Dear colleague,

You computed silicon's valence bands on a 4×4×4 mesh and want them at other wave vectors. The six problems below build the Fourier interpolation, show what the mesh does to the hoppings, and end with your mesh.

Conventions. Lattice vectors are R = n₁a₁ + n₂a₂ + n₃a₃ with integer nⱼ, and θⱼ = k·aⱼ. The mesh has θⱼ = 2πmⱼ/L with mⱼ = 0, …, L−1, so it has N = L³ points q; L is even. The supercell vectors T are those R whose three nⱼ are all multiples of L. A group of J bands, separated by gaps from all others, is described by J Wannier functions. E(q) is the diagonal matrix of band energies, and U(q) is a unitary J×J matrix with rows labelled by bands and columns by Wannier functions. In the Wannier basis the Hamiltonian at q is M(q) = U(q)⁺E(q)U(q).

PROBLEM 1. Show that (1/N) Σ_q exp(iq·R) equals 1 if R is a supercell vector and 0 otherwise.

Solution. The sum is a product of three sums, one for each direction. With ω = exp(2πi n/L), each is (1/L)(1 + ω + … + ω^(L−1)). If n is a multiple of L, then ω = 1 and the factor is 1. Otherwise the factor is (ω^L − 1)/[L(ω − 1)] = 0, because ω^L = 1. The product is 1 if all three n are multiples of L, and 0 otherwise.

PROBLEM 2. Define

H_mesh(R) = (1/N) Σ_q exp(−iq·R) M(q),
H_int(k) = Σ_R c(R) exp(ik·R) H_mesh(R).

The second sum runs over −L/2 ≤ nⱼ ≤ L/2, and c(R) contains a factor 1/2 for every nⱼ equal to ±L/2. Show that H_int is Hermitian and has the input bands as eigenvalues at every mesh point.

Solution. Since M(q) is Hermitian, H_mesh(−R) = H_mesh(R)⁺. With c(−R) = c(R), the terms R and −R are Hermitian conjugates of each other, so H_int(k) is Hermitian at every k.

At a mesh point q′,

H_int(q′) = Σ_q M(q) · (1/N) Σ_R c(R) exp[i(q′−q)·R].

For a difference of mesh points, n = L/2 and n = −L/2 give the same phase. Their two halves add up to one full term, which leaves L consecutive integers in each direction. The geometric sum of Problem 1, now over n, gives 1 for q = q′ and 0 otherwise. Hence H_int(q′) = U(q′)⁺E(q′)U(q′), whose eigenvalues are the entries of E(q′).

The proof used nothing about U(q) except unitarity. Agreement at the mesh points therefore does not test how U varies from one point to the next.

PROBLEM 3. Let M(q) be samples of one periodic function H(k) = Σ_R exp(ik·R) H_exact(R) whose coefficients are absolutely summable. Express H_mesh through H_exact.

Solution. Insert the series into the definition of H_mesh. Absolute summability permits exchanging the sums:

H_mesh(R) = Σ_R′ H_exact(R′) · (1/N) Σ_q exp[iq·(R′−R)].

By Problem 1 only R′ = R + T survives:

H_mesh(R) = Σ_T H_exact(R + T).

This is the aliasing theorem: the mesh adds up all hoppings that differ by a supercell vector. If H_exact(R) vanishes unless all |nⱼ| < L/2, each sum has at most one nonzero term, and H_int(k) = H(k) at every k.

PROBLEM 4. How are the hoppings of a mesh with L divisions related to those of a mesh with 2L divisions?

Solution. The supercell vectors of the coarse mesh are those of the fine mesh, shifted by L(m₁a₁ + m₂a₂ + m₃a₃) with each mⱼ = 0 or 1. Grouping the sum of Problem 3 accordingly gives

H_L(R) = Σ_m H_2L(R + L(m₁a₁ + m₂a₂ + m₃a₃)),

with eight terms. Aliasing between two meshes can thus be checked with finite sums.

PROBLEM 5. Build a model of the silicon valence bands, without spin-orbit coupling. Each of the two atoms in the cell carries four hybrids, one per bond. Two hybrids on the same atom couple by −u, and the two hybrids of one bond couple by −v, with v > 2u > 0. Measure energies from the hybrid level. Find the bands and the sum W(k) of the lowest four.

Solution. Let aⱼ and bⱼ (j = 0, …, 3) now denote the hybrid amplitudes on the first and second atom. Bond 0 lies within the cell, so θ₀ = 0; bond j leads to the cell displaced by the lattice vector of index j. With x = E − u, σ_a = Σⱼaⱼ and σ_b = Σⱼbⱼ,

x aⱼ = −u σ_a − v exp(iθⱼ) bⱼ,
x bⱼ = −u σ_b − v exp(−iθⱼ) aⱼ.

Eliminate bⱼ and sum over j, then do the same with the roles exchanged. With g = (1/4) Σⱼ exp(iθⱼ),

(x² + 4ux − v²) σ_a = 4uv g σ_b,
(x² + 4ux − v²) σ_b = 4uv g* σ_a.

Nonzero sums require x² + 4ux − v² = ±4uv|g|, hence four bands

E = −u ± s₊ and E = −u ± s₋, with s± = √(4u² + v² ± 4uv|g|).

If σ_a = σ_b = 0, then x = ±v. For |g| < 1 the two conditions leave two solutions for each sign, so E = u − v and E = u + v each occur twice; continuity extends this to |g| = 1. That makes eight bands.

Because s₋ ≥ v − 2u, the lowest four are −u − s₊, −u − s₋ and the doubly occurring u − v. Their sum is

W = −2v − s₊ − s₋ = −2v − √(2C + 2√(C² − 16u²v²|g|²)), C = 4u² + v².

The inner radicand is at least (v² − 4u²)² > 0 and |g|² is a trigonometric polynomial. W is therefore a smooth periodic function, and its Fourier coefficients are absolutely summable.

The highest valence energy is u − v at every k, and the lowest conduction energy is −u + s₋, smallest at |g| = 1. The smallest direct gap is 2v − 4u. I set it to the compiled direct gap of silicon, 3.35 eV (listed by Tiago, 2004), and take an assumed u = 3 eV. This gives v = 7.67 eV. The energies below belong to this model.

PROBLEM 6. Apply the results to the 4×4×4 mesh. How large is the aliasing in the trace of the on-site matrix, and how far off is the interpolation at θ₁ = θ₂ = θ₃ = π/4?

Solution. The trace of M(q) is W(q) for every choice of U(q). The traces t_L(R) of the mesh hoppings are therefore

t_L(R) = (1/N) Σ_q exp(−iq·R) W(q),

and Problems 3 and 4 hold for them, with W as the sampled function.

For R = 0, Problem 4 relates L = 4 to L = 8. Besides t₈(0) there are seven terms. Since |g| is unchanged when the four phases θ₀, …, θ₃ are permuted, six of them are equal. With R written as (n₁,n₂,n₃),

t₄(0) = t₈(0) + 6 t₈(4,0,0) + t₈(4,4,4).

The values are:

t₄(0) = -34.1440 eV
t₈(0) = -34.1471 eV
6 t₈(4,0,0) = 2.9 meV
t₈(4,4,4) = 0.1 meV

The last two lines are hoppings of the finer mesh that the coarse mesh books as on-site energy.

For the interpolation, insert t₄(R) into the trace of H_int and carry out the sum over R first:

W_int(θ) = Σ_q W(q) K(θ₁−q₁) K(θ₂−q₂) K(θ₃−q₃),
K(y) = (1 + 2 cos y + cos 2y)/4,

where qⱼ is the value of θⱼ at the mesh point. K(0) = 1 and K(±π/2) = K(±π) = K(±3π/2) = 0, so the mesh values return unchanged, as Problem 2 demands.

At θ₁ = θ₂ = θ₃ = π/4, halfway between Γ and the mesh point with all θⱼ = π/2, the model and the interpolation give

W = -31.664 eV,
W_int = -31.951 eV.

The average of the four interpolated bands lies 71.9 meV below the model's average. At least one band must therefore be wrong by at least this amount. Because the trace does not depend on U(q), no choice of four Wannier functions for the valence bands alone removes this error on the 4×4×4 mesh with the weights c(R). An 8×8×8 mesh contains this wave vector, so by Problem 2 it returns all four bands there without error.

The interpolated band average passes through the model's values at the mesh points, but lies below the model at θ = π/4. Both averages are plotted along θ₁ = θ₂ = θ₃ = θ for the 4×4×4 mesh, with u = 3 eV and v = 7.67 eV held fixed.

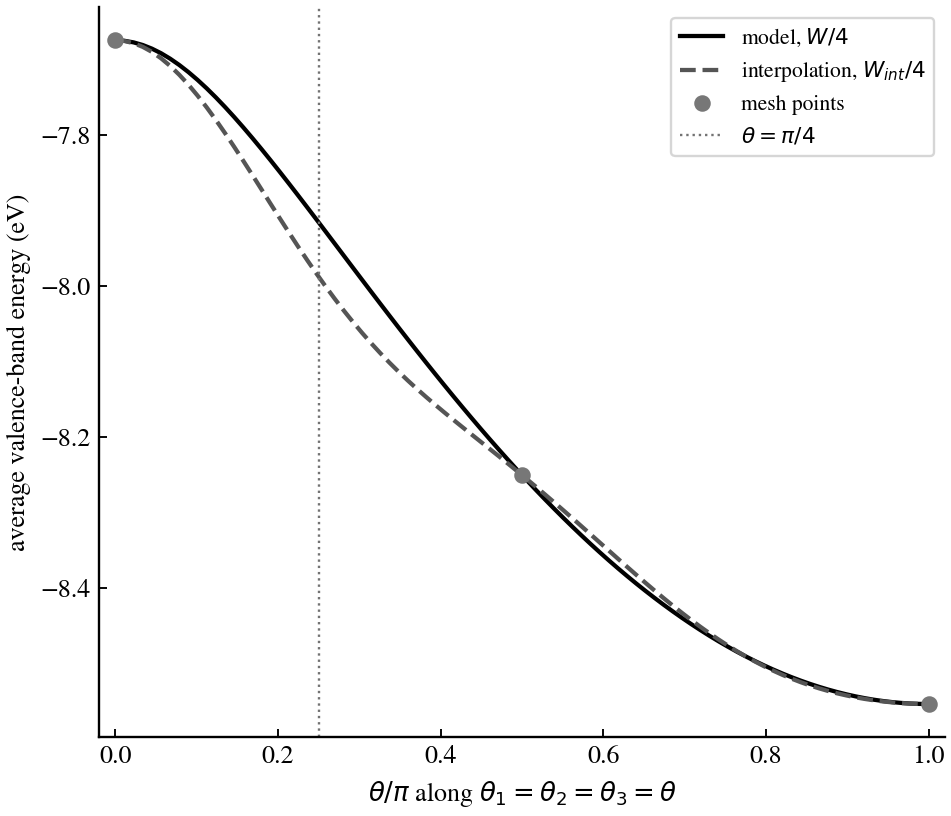

